Dear colleague,

In a honeycomb array of single-mode waveguides, the overlap of neighbouring modes makes the two photonic bands unequal in width: the band of in-phase supermodes is compressed and the band of out-of-phase supermodes is stretched. The bands follow from the secular equation that also gives the $\pi$ bands of graphene with orbital overlap. Below I derive them from the propagation equation, show which second-neighbour coupling imitates the overlap, and give you a way to read the overlap from the two band edges.

## 1. Premises and conventions

The guides run along $z$. The scalar field is $\psi(x,y,z)\,e^{i\beta_0 z}$, with carrier wavenumber $\beta_0$ and an envelope that obeys the lossless paraxial equation

$$i\,\partial_z\psi=\mathcal H\psi,\qquad \mathcal H=-\frac{\nabla_\perp^2}{2\beta_0}-\beta_0\frac{\Delta n(x,y)}{n_0}.$$

Here $n_0$ is the cladding index and $\Delta n$ is the real index contrast of the cores. The operator $\mathcal H$ is Hermitian and has the unit of an inverse length. A stationary envelope $\psi\propto e^{-iEz}$ has the propagation constant $\beta_0-E$, so a low $E$ means a high propagation constant.

I make four further assumptions.

1. Each guide $j$ contributes one real, normalised mode $\varphi_j$, and the envelope is $\psi=\sum_j c_j(z)\varphi_j$.
2. All guides are equivalent: $\langle\varphi_j|\mathcal H|\varphi_j\rangle=\varepsilon$.
3. All nearest-neighbour pairs are equivalent: $\langle\varphi_i|\mathcal H|\varphi_j\rangle=-t$ and $\langle\varphi_i|\varphi_j\rangle=s$, with $0<s<1/3$ and $t+s\varepsilon>0$.
4. Matrix elements of $\mathcal H$ and overlaps between more distant guides are set to zero.

The array is infinite and periodic. The nearest-neighbour distance is $d$, and the three vectors from an A guide to its B neighbours are

$$\boldsymbol\delta_1=d\,(0,1),\quad \boldsymbol\delta_2=d\left(\tfrac{\sqrt3}{2},-\tfrac12\right),\quad \boldsymbol\delta_3=d\left(-\tfrac{\sqrt3}{2},-\tfrac12\right).$$

## 2. From the field to a two-by-two problem

Insert the mode expansion into the propagation equation and project on $\varphi_i$. The result is

$$i\sum_j S_{ij}\frac{dc_j}{dz}=\sum_j H_{ij}c_j,$$

where $S_{ij}=\langle\varphi_i|\varphi_j\rangle$ and $H_{ij}=\langle\varphi_i|\mathcal H|\varphi_j\rangle$. The overlap matrix stands on the left because the modes are not orthogonal.

Translation symmetry permits Bloch solutions. With a transverse Bloch vector $\mathbf q$, write

$$c_A(\mathbf R)=a\,e^{i\mathbf q\cdot\mathbf R-iEz},\qquad c_B(\mathbf R')=b\,e^{i\mathbf q\cdot\mathbf R'-iEz},$$

where $\mathbf R$ and $\mathbf R'$ are the actual positions of the guides. An A guide at $\mathbf R$ has neighbours at $\mathbf R+\boldsymbol\delta_j$. Its three bonds therefore contribute the phase sum

$$f(\mathbf q)=\sum_{j=1}^{3}e^{i\mathbf q\cdot\boldsymbol\delta_j}.$$

A B guide has its neighbours at $\mathbf R'-\boldsymbol\delta_j$, which gives $f^*$. The two projected equations are

$$\varepsilon a-tf\,b=E(a+sf\,b),\qquad \varepsilon b-tf^*a=E(b+sf^*a).$$

In matrix form this is $(H-ES)\mathbf v=0$, with $\mathbf v=(a,b)^T$ and

$$H=\begin{pmatrix}\varepsilon&-tf\\-tf^*&\varepsilon\end{pmatrix},\qquad S=\begin{pmatrix}1&sf\\sf^*&1\end{pmatrix}.$$

The same matrices describe the $\pi$ electrons of monolayer graphene if each carbon atom contributes one $p_z$ orbital and $\mathcal H$ is the one-electron Hamiltonian. Then $E$, $\varepsilon$ and $t$ are energies, and $s$ is the overlap of neighbouring orbitals. Every band formula below carries over under the corresponding premises.

## 3. The range of the phase sum

Let $w=|f|$. Multiplying $f$ by $f^*$ gives three diagonal terms and three pairs of conjugate terms:

$$w^2=3+2\cos(\sqrt3\,q_xd)+4\cos\left(\tfrac{\sqrt3}{2}q_xd\right)\cos\left(\tfrac32q_yd\right).$$

The triangle inequality gives $w\le3$, with equality at $\mathbf q=0$. At the point

$$\mathbf K=\left(\frac{4\pi}{3\sqrt3\,d},0\right)$$

the three phases are $0$, $2\pi/3$ and $-2\pi/3$, so $w=0$. Because $w$ is continuous in $\mathbf q$, it takes every value from 0 to 3.

The eigenvalues of $S$ are $1\pm sw$. The condition $s<1/3$ makes both positive for every $\mathbf q$. The norm $\mathbf v^\dagger S\mathbf v$ is then positive for every nonzero amplitude vector, as the integral of $|\psi|^2$ requires.

## 4. The two bands

A nonzero $\mathbf v$ requires $\det(H-ES)=0$. The off-diagonal elements of $H-ES$ are $-(t+sE)f$ and $-(t+sE)f^*$, so

$$(\varepsilon-E)^2-(t+sE)^2w^2=0.$$

This is a difference of two squares. It vanishes if

$$\varepsilon-E=(t+sE)w\qquad\text{or}\qquad \varepsilon-E=-(t+sE)w.$$

Each condition is linear in $E$. Collecting the terms with $E$ yields

$$\boxed{E_-=\frac{\varepsilon-tw}{1+sw},\qquad E_+=\frac{\varepsilon+tw}{1-sw}}$$

The denominators are positive by the condition on $s$.

To see which band is which, subtract $\varepsilon$ from both results:

$$E_--\varepsilon=-\frac{(t+s\varepsilon)w}{1+sw},\qquad E_+-\varepsilon=\frac{(t+s\varepsilon)w}{1-sw}.$$

Since $t+s\varepsilon>0$, the branch $E_-$ lies below $\varepsilon$ and $E_+$ lies above it wherever $w>0$. At $w=0$ they meet at $\varepsilon$. Overlap between the sublattices therefore opens no gap at $\mathbf K$.

The combination $t+s\varepsilon$ has a direct meaning. Suppose you change the carrier wavenumber used as the reference for the phase, while the operator in the propagation equation changes by a constant $C$. Then $\varepsilon$ becomes $\varepsilon+C$, and the neighbour element $-t$ becomes $-t+Cs$. The new coupling is $t-Cs$, and

$$(t-Cs)+s(\varepsilon+C)=t+s\varepsilon.$$

The combination is unchanged. With nonorthogonal modes, a value of $t$ thus has to be quoted together with its reference for $\varepsilon$.

From here on I choose $C=-\varepsilon$, so that $E$ is measured from the level of a single guide in the array. I write $t$ for the invariant coupling $t+s\varepsilon$. This is a phase transformation of the envelope; the transverse operator keeps its original $\beta_0$ in the kinetic and index terms. The bands are now

$$E_-=-\frac{tw}{1+sw},\qquad E_+=\frac{tw}{1-sw}.$$

## 5. Why the bands are unequal

For $w>0$, the first equation of the two-by-two problem gives the supermodes

$$\mathbf v_\mp=\begin{pmatrix}1\\ \pm f^*/w\end{pmatrix},$$

where the upper sign belongs to $E_-$. At $\mathbf q=0$ we have $f=w=3$. The lower branch then has equal amplitudes on A and B, and the upper branch has opposite amplitudes.

Their matrix elements are

$$\mathbf v_\mp^\dagger H\mathbf v_\mp=\mp2tw,\qquad \mathbf v_\mp^\dagger S\mathbf v_\mp=2(1\pm sw).$$

The quotient of the two reproduces $E_\mp$. The numerators are equal in size, so the asymmetry comes from the norm. In the in-phase supermode the overlap adds to the norm and reduces $|E|$. In the out-of-phase supermode it subtracts from the norm and increases $|E|$.

The mean and the separation of the branches at fixed $\mathbf q$ are

$$\frac{E_++E_-}{2}=\frac{stw^2}{1-s^2w^2},\qquad E_+-E_-=\frac{2tw}{1-s^2w^2}.$$

Overlap moves the midpoint upwards and increases the separation for every $w>0$ when $t$ is held fixed.

## 6. Band edges, and how to invert them

The derivatives with respect to $w$ are

$$\frac{dE_-}{dw}=-\frac{t}{(1+sw)^2}<0,\qquad \frac{dE_+}{dw}=\frac{t}{(1-sw)^2}>0.$$

Both branches therefore move away from zero as $w$ grows. Their outer edges lie at $w=3$, that is, at $\mathbf q=0$:

$$E_{\min}=-\frac{3t}{1+3s},\qquad E_{\max}=\frac{3t}{1-3s}.$$

Suppose you have determined the distances of these edges from the crossing level, $L=-E_{\min}$ and $U=E_{\max}$. Their reciprocals obey

$$\frac1L+\frac1U=\frac{2}{3t},\qquad \frac1L-\frac1U=\frac{2s}{t}.$$

The first relation gives $t$. Division of the second by the first gives $3s=(U-L)/(U+L)$. Hence

$$t=\frac{2LU}{3(L+U)},\qquad s=\frac{U-L}{3(U+L)}.$$

Two edge distances determine both parameters, provided the four assumptions of Section 1 hold.

## 7. The slope at the crossing

Put $\mathbf q=\mathbf K+\mathbf p$ and expand $f$ to first order in $\mathbf p$:

$$f\simeq i\,\mathbf p\cdot\sum_j\boldsymbol\delta_j e^{i\mathbf K\cdot\boldsymbol\delta_j}
=\frac{3d}{2}(-p_x+ip_y).$$

Thus $w\simeq\frac32d|\mathbf p|$. In both bands the denominator tends to one at the crossing, and

$$E_\mp\simeq\mp\frac32td|\mathbf p|.$$

At fixed $t$, the overlap leaves the first-order slope unchanged. It enters at second order in $|\mathbf p|$ through the term $stw^2$, which has the same sign in both bands.

## 8. The equivalent second-neighbour coupling

Since $sw<1$, the denominators can be expanded as geometric series:

$$E_-=-tw+stw^2-s^2tw^3+\cdots,$$

$$E_+=tw+stw^2+s^2tw^3+\cdots.$$

Compare this with an array of orthonormal modes that has a nearest-neighbour element $-t$, a second-neighbour element $-t'$ and an on-site term $\varepsilon'$. The six second-neighbour vectors are the differences $\boldsymbol\delta_i-\boldsymbol\delta_j$ with $i\ne j$. Their phase sum is

$$\sum_{i\ne j}e^{i\mathbf q\cdot(\boldsymbol\delta_i-\boldsymbol\delta_j)}=w^2-3.$$

The bands of the orthonormal array are therefore

$$E'_\mp=\varepsilon'-t'(w^2-3)\mp tw.$$

Matching the terms in $w^2$ gives $t'=-st$. Matching the constant gives $\varepsilon'=-3t'=3st$. Both are needed: with $t'=-st$ alone, the whole spectrum would be displaced by $-3st$.

The correspondence also holds for the coupled equations themselves. Let $F$ be the real-space neighbour matrix, with $F_{ij}=1$ for nearest neighbours and zero otherwise. Then $H=-tF$ and $S=1+sF$. These matrices commute, and the amplitudes $\mathbf c'=S^{1/2}\mathbf c$ obey

$$i\frac{d\mathbf c'}{dz}=S^{-1/2}HS^{-1/2}\mathbf c'=\left(-tF+stF^2-\cdots\right)\mathbf c'.$$

The element $(F^2)_{ij}$ counts two-step paths from $j$ to $i$. There are three paths that return to the starting guide and one path to each second neighbour. The term $stF^2$ thus contains the on-site shift $3st$ and the second-neighbour element $st=-t'$, in agreement with the band comparison.

Truncation after $w^2$ leaves the remainders

$$-\frac{s^2tw^3}{1+sw}\quad\text{for }E_-,\qquad \frac{s^2tw^3}{1-sw}\quad\text{for }E_+.$$

They follow by subtracting the first two terms of each series from the closed formula.

## 9. A numerical illustration

Take a model array of weakly guiding silicon oxynitride cores in an oxide cladding, with neighbour distance $d=$ 14 µm. For the mode I assume a Gaussian,

$$\varphi(\mathbf r)=\sqrt{\frac{2}{\pi}}\frac1\rho e^{-r^2/\rho^2},$$

with an assumed radius $\rho=$ 6 µm. I also assume a coupling $t=$ 1.5 cm$^{-1}$, referred to the single-guide level as in Section 4. The numbers below belong to this model.

For two modes separated by $\mathbf d$, completing the square gives

$$r^2+|\mathbf r-\mathbf d|^2=2\left|\mathbf r-\tfrac12\mathbf d\right|^2+\tfrac12d^2.$$

The remaining Gaussian integral cancels the normalisation, so

$$s=e^{-d^2/(2\rho^2)}.$$

This yields $s=$ 0.0657, which satisfies $s<1/3$. Second neighbours are separated by $\sqrt3\,d$, and their Gaussian overlap is $s^3=$ 2.84 × 10⁻⁴; assumption 4 sets it to zero.

How does this overlap reshape the two bands between the crossing and their outer edges? The plot shows $E_\mp$ along the line $q_y=0$, from $\mathbf q=0$ through $\mathbf K$, for $t=$ 1.5 cm$^{-1}$ with $s=$ 0.0657 and, for comparison, with $s=0$. The overlap raises both bands, most strongly at $\mathbf q=0$, so the lower one is compressed and the upper one stretched, while the crossing at $\mathbf K$ stays in place.

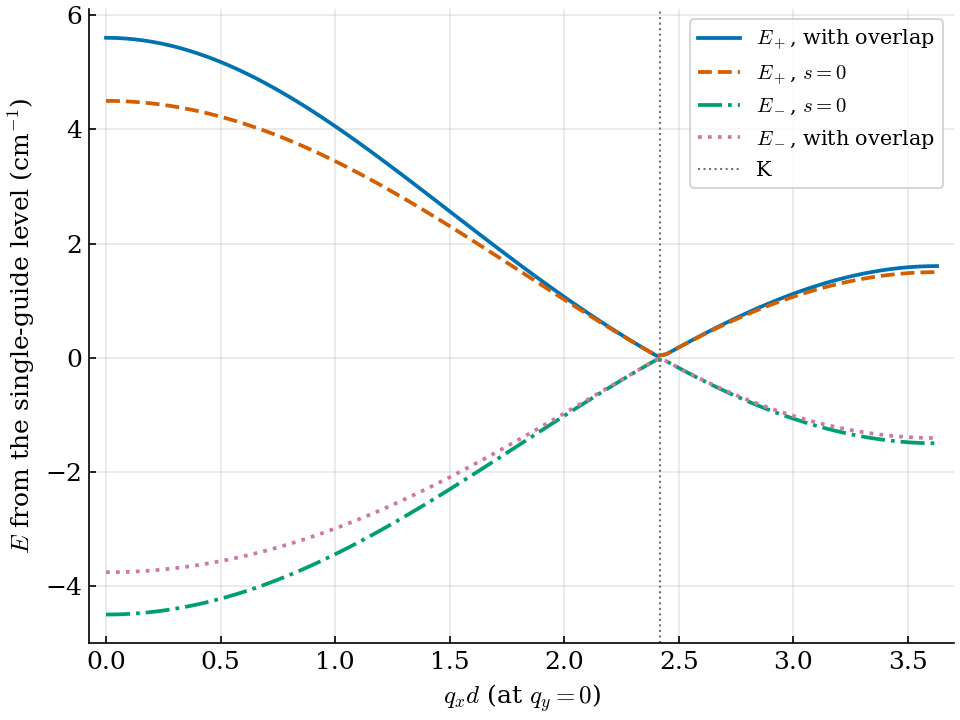

The closed formulas and their second-order forms, $\mp3t+9st$, give these band edges:

| Edge | Closed formula (cm$^{-1}$) | Second order (cm$^{-1}$) |
|---|---:|---:|
| in phase, $E_{\min}$ | −3.76 | −3.61 |
| out of phase, $E_{\max}$ | 5.61 | 5.39 |

Without overlap, the edges would lie at $\mp3t$, a distance of 4.50 cm$^{-1}$ on either side of the crossing. The equivalent second-neighbour parameter is $t'=$ −0.0986 cm$^{-1}$, accompanied by an on-site shift of 0.296 cm$^{-1}$.

The edge separation can be expressed as a beat length. Prepare equal amplitudes on all A guides and zero amplitudes on all B guides, at $\mathbf q=0$. This state is half the sum of the vectors $(1,1)^T$ and $(1,-1)^T$. Each acquires its own phase, and the A amplitude becomes

$$|c_A(z)|^2=\cos^2\left(\frac{E_{\max}-E_{\min}}{2}z\right).$$

Its period is

$$\Lambda=\frac{2\pi}{E_{\max}-E_{\min}}=\frac{\pi(1-9s^2)}{3t}.$$

For the model array, $\Lambda=$ 6.71 mm, compared with 6.98 mm for the same $t$ and $s=0$. The beat length fixes the sum $U+L$; the position of the crossing between the two edges supplies the asymmetry from which you obtain $s$.